# When the lamps fade instead of stopping: residual oxidation of a cooling wafer

A wafer is oxidised at temperature $T_0$ in dry O₂. The lamps are switched off, the oxidant stays, and oxide keeps growing while the wafer cools. For a wafer of thickness $h$ that radiates from both faces to cold walls, this growth equals that of an extra time at $T_0$,

$$t_0=\frac{k\,\rho c\,h}{2\,\varepsilon\,\sigma\,E\,T_0^2},$$

to leading order in $kT_0/E$. Here $k$ is Boltzmann's constant, $\rho c$ the heat capacity per volume, $\varepsilon$ the total hemispherical emissivity of each face, $\sigma$ the Stefan–Boltzmann constant and $E$ the activation energy of oxidation.

The assumption examined here is that **lamp heating stops at once**. This guide finds where it enters, drops it, and derives the first correction. At each "Predict", write down an answer before reading on.

## 1. The premises and the equivalent time

Let the oxide thickness $z$ obey

$$\frac{dz}{dt}=G(z)\,A\,e^{-E/kT},$$

where $A$ is constant and $G$ depends on thickness alone. Dividing by $G(z)$ and integrating shows that the growth is fixed by the time integral of the Arrhenius factor. Relative to its value at $T_0$, this factor is

$$r(T)=\exp\!\left[-\frac{E}{k}\left(\frac1T-\frac1{T_0}\right)\right],\qquad t_{\rm eq}=\int_0^\infty r\big(T(t)\big)\,dt .$$

The time $t_{\rm eq}$ is the extra soak at $T_0$ that gives the same oxide.

For the heat balance, take the temperature as uniform through the wafer, $\rho c$ and $\varepsilon$ as constant, and the radiation returned by the walls as zero. Radiation is the sole heat loss. With no lamp power the wafer cools at the rate

$$f(T)=\frac{2\varepsilon\sigma T^4}{\rho c\,h}.$$

> **Predict.** Before switch-off the wafer sits steadily at $T_0$. What heating rate do the lamps supply, in kelvin per second?

They supply $f(T_0)\equiv f_0$, because heating and cooling balance. Let the absorbed lamp power after switch-off be the fraction $p(t)$ of its steady value. Then

$$\frac{dT}{dt}=-f(T)+f_0\,p(t),\qquad T(0)=T_0 .$$

**This is where the assumption enters.** Sudden switch-off means $p=0$ for all $t>0$. In its place, take a lamp that fades with time constant $\tau$:

$$p(t)=e^{-t/\tau}.$$

## 2. The sudden switch-off as baseline

With $p=0$, time can be exchanged for temperature through $dt=-dT/f(T)$:

$$t_{\rm free}=\int_0^{T_0}\frac{r(T)}{f(T)}\,dT .$$

Define $\eta=kT_0/E$ and substitute $T_0/T=1+\eta v$. The integral becomes

$$t_{\rm free}=t_0\int_0^\infty e^{-v}(1+\eta v)^2\,dv=t_0\,(1+2\eta+2\eta^2).$$

The leading term is the $t_0$ quoted at the start. It can also be read as $t_0=\eta T_0/f_0$: the time needed to cool by $\eta T_0=kT_0^2/E$ at the initial rate.

## 3. Putting the fading lamp back

> **Predict.** The fading lamp delivers, after switch-off, as much energy as a lamp held at full power for a time $\int_0^\infty p\,dt=\tau$. By how much should $t_{\rm eq}$ rise when $\tau$ is short? Will the answer contain $\varepsilon$, $h$ or $E$?

A lamp held at full power for $\tau$ and then cut would hold the wafer at $T_0$ for $\tau$, and so add exactly $\tau$. This suggests a first correction of $+\tau$, free of wafer properties. The next steps prove it for the exponential fade.

Define the equivalent time still to come if the lamp were cut at temperature $T$:

$$\Phi(T)=\int_0^{T}\frac{r(T')}{f(T')}\,dT',\qquad \Phi(T_0)=t_{\rm free}.$$

> **Predict.** With the lamp fading, what is $d\Phi/dt$ along the actual cooling path?

By the chain rule,

$$\frac{d\Phi}{dt}=\frac{r}{f}\left(-f+f_0\,p\right)=-r+w\,p,\qquad w(T)=r(T)\left(\frac{T_0}{T}\right)^4 .$$

Since $p\to0$, radiation eventually outweighs the lamp at any fixed positive temperature, so $T\to0$ and $\Phi\to0$. Integrating over all times gives

$$\boxed{\,t_{\rm eq}=t_{\rm free}+\Delta,\qquad \Delta=\int_0^\infty w\big(T(t)\big)\,e^{-t/\tau}\,dt\,}$$

No expansion in $\tau$ or $\eta$ has been made. The whole effect of the fading lamp is the integral $\Delta$.

## 4. Trapping the correction between two bounds

Measure the temperature drop in units of $\eta T_0$ by writing $T=T_0(1-\eta y)$. Then

$$\ln w=-\frac{y}{1-\eta y}-4\ln(1-\eta y),$$

$$t_0\frac{dy}{dt}=(1-\eta y)^4-e^{-t/\tau},\qquad y(0)=0 .$$

The drop $y$ cannot become negative, because at $y=0$ the right side of the second equation is $1-e^{-t/\tau}\ge0$.

**Upper bound.** Differentiation gives

$$\frac{d\ln w}{dy}=-\frac{1-4\eta(1-\eta y)}{(1-\eta y)^2}.$$

For $\eta\le\tfrac14$ this is not positive. Since $w=1$ at $y=0$, it follows that $w\le1$ and

$$\Delta\le\int_0^\infty e^{-t/\tau}dt=\tau .$$

> **Predict.** The bound $\Delta\le\tau$ ignores the cooling that occurs while the lamp fades. Which power of $\tau$ should the deficit carry?

**Lower bound.** The drop during the fade is of order $\tau/t_0$ and lasts for about $\tau$, which suggests a deficit of order $\tau^2/t_0$. To make this firm, first show that $w\ge1-y$.

- For $0\le y\le1$ and $\eta\le\tfrac14$, use $-\ln(1-\eta y)\ge\eta y$. This gives
$$\ln w\ge -y+\eta y\left(4-\frac{y}{1-\eta y}\right)\ge -y,$$
because $y/(1-\eta y)\le\tfrac43$. Hence $w\ge e^{-y}\ge1-y$.
- For $y>1$, $w$ is positive while $1-y$ is negative.

Next, $(1-\eta y)^4\le1$ in the heat balance gives

$$y(t)\le\frac{t-\tau\left(1-e^{-t/\tau}\right)}{t_0}.$$

Insert both inequalities into $\Delta$:

$$\Delta\ge\tau-\frac1{t_0}\int_0^\infty e^{-t/\tau}\left[t-\tau+\tau e^{-t/\tau}\right]dt .$$

The three terms in the integral are $\tau^2$, $-\tau^2$ and $\tau^2/2$. Therefore

$$\boxed{\,\tau\left(1-\frac{\tau}{2t_0}\right)\le\Delta\le\tau\qquad\left(\eta\le\tfrac14\right)}$$

Dividing by $\tau$ and letting $\tau\to0$ squeezes $\Delta/\tau$ to 1. **The first correction is $+\tau$**, as predicted. Relative to the leading result it is

$$\frac{\tau}{t_0}=\frac{2\varepsilon\sigma E\,T_0^2\,\tau}{k\,\rho c\,h}.$$

The added time is independent of the wafer, but its relative weight grows as the wafer becomes thinner or the initial temperature higher.

## 5. The size for a silicon wafer leaving the soak

The wafer is 725 µm thick and starts at 1100 °C in dry O₂. The remaining parameters are assumed, so the times below belong to the model:

| Quantity | Value | Status |
|---|---:|---|
| heat capacity per volume $\rho c$ | 2.2 J/(cm³ K) | assumed |
| emissivity $\varepsilon$ | 0.7 | assumed |
| activation energy $E$ | 2 eV | assumed |
| lamp time constant $\tau$ | 0.1 s | assumed |

> **Predict.** Cooling starts at 177 K/s when the lamps stop at once. The temperature scale $kT_0^2/E$ is 81.2 K. What is $t_0$?

Their quotient gives $t_0=$ 0.459 s. The expansion parameter is $\eta=$ 0.0592, which meets the condition $\eta\le\tfrac14$.

| Contribution to the equivalent time | Value in ms |
|---|---:|
| leading result $t_0$ | 459 |
| sudden switch-off, all orders in $\eta$, $t_{\rm free}$ | 517 |
| first correction for the fading lamp, $\tau$ | 100 |
| lower bound on the whole lamp correction $\Delta$ | 89.1 |

The first correction is 21.8 % of $t_0$. The whole correction lies between 19.4 % and 21.8 % of $t_0$. Even its lower bound exceeds $t_{\rm free}-t_0=$ 57.5 ms, the total of all terms beyond leading order in $\eta$ for a sudden switch-off.

With the fading lamp, the equivalent time is therefore between 0.606 s and 0.617 s.

## 6. A check where the cooling path is known

Let $\eta\to0$ while $a=\tau/t_0$ is held fixed. The heat balance then becomes $t_0\,dy/dt=1-e^{-t/\tau}$, and $w$ becomes $e^{-y}$. With $s=t/\tau$,

$$y=a\left(s-1+e^{-s}\right),\qquad \frac{\Delta}{\tau}=\int_0^\infty e^{-s}\exp\!\left[-a\left(s-1+e^{-s}\right)\right]ds .$$

> **Predict.** Expand the second exponential to first order in $a$. Which of the two bounds does the result match?

The expansion gives $\Delta/\tau=1-a/2+O(a^2)$, which matches the lower bound through first order in $a$. For $a=$ 0.218, the full integral is 0.908, between the bounds 0.891 and 1.

The full integral for $\Delta/\tau$ is compared with its two bounds as $a$ varies, in the limit $\eta\to0$; the vertical line marks the model wafer's $a=$ 0.218. For small $a$ the integral follows the lower bound, and as $a$ grows it rises clear of that bound while falling further below the upper one.

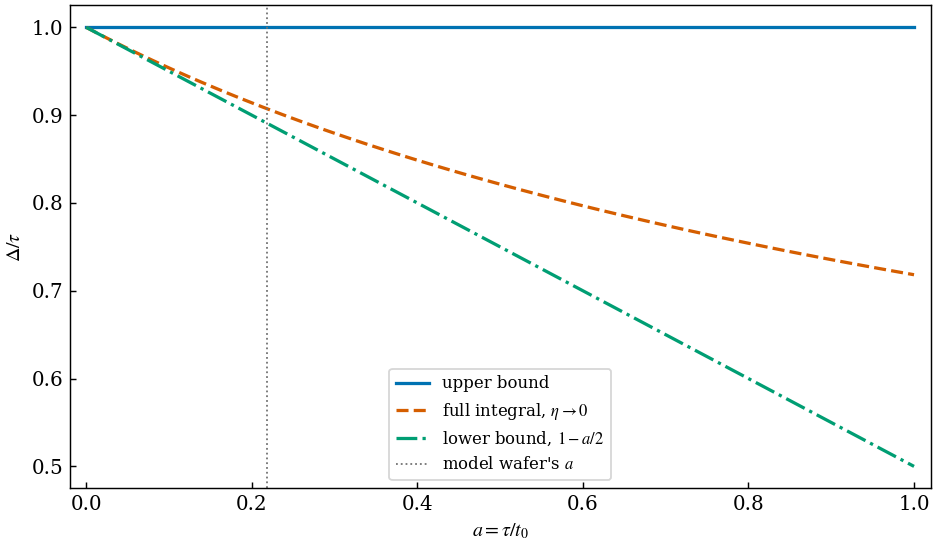

## 7. Try a different lamp

Suppose the absorbed power falls linearly to zero over a time $t_r$, so that $p=1-t/t_r$ until $t_r$ and $p=0$ afterwards.

> **Predict.** Find the first correction. Which $t_r$ gives the same first correction as the exponential lamp?

**Answer.** The identity of section 3 holds with this $p(t)$ in place of $e^{-t/\tau}$. The upper bound is the area under $p$, which is $t_r/2$. During the ramp, $y\le t^2/(2t_rt_0)$, so the same steps give

$$\frac{t_r}{2}-\frac{t_r^2}{24\,t_0}\le\Delta\le\frac{t_r}{2}.$$

The first correction is $t_r/2$, and it equals $\tau$ when $t_r=2\tau$. For the model wafer this means a ramp of 0.200 s, with a whole correction between 96.4 ms and 100 ms. In both cases the first correction is the area under the normalised lamp-power curve after switch-off.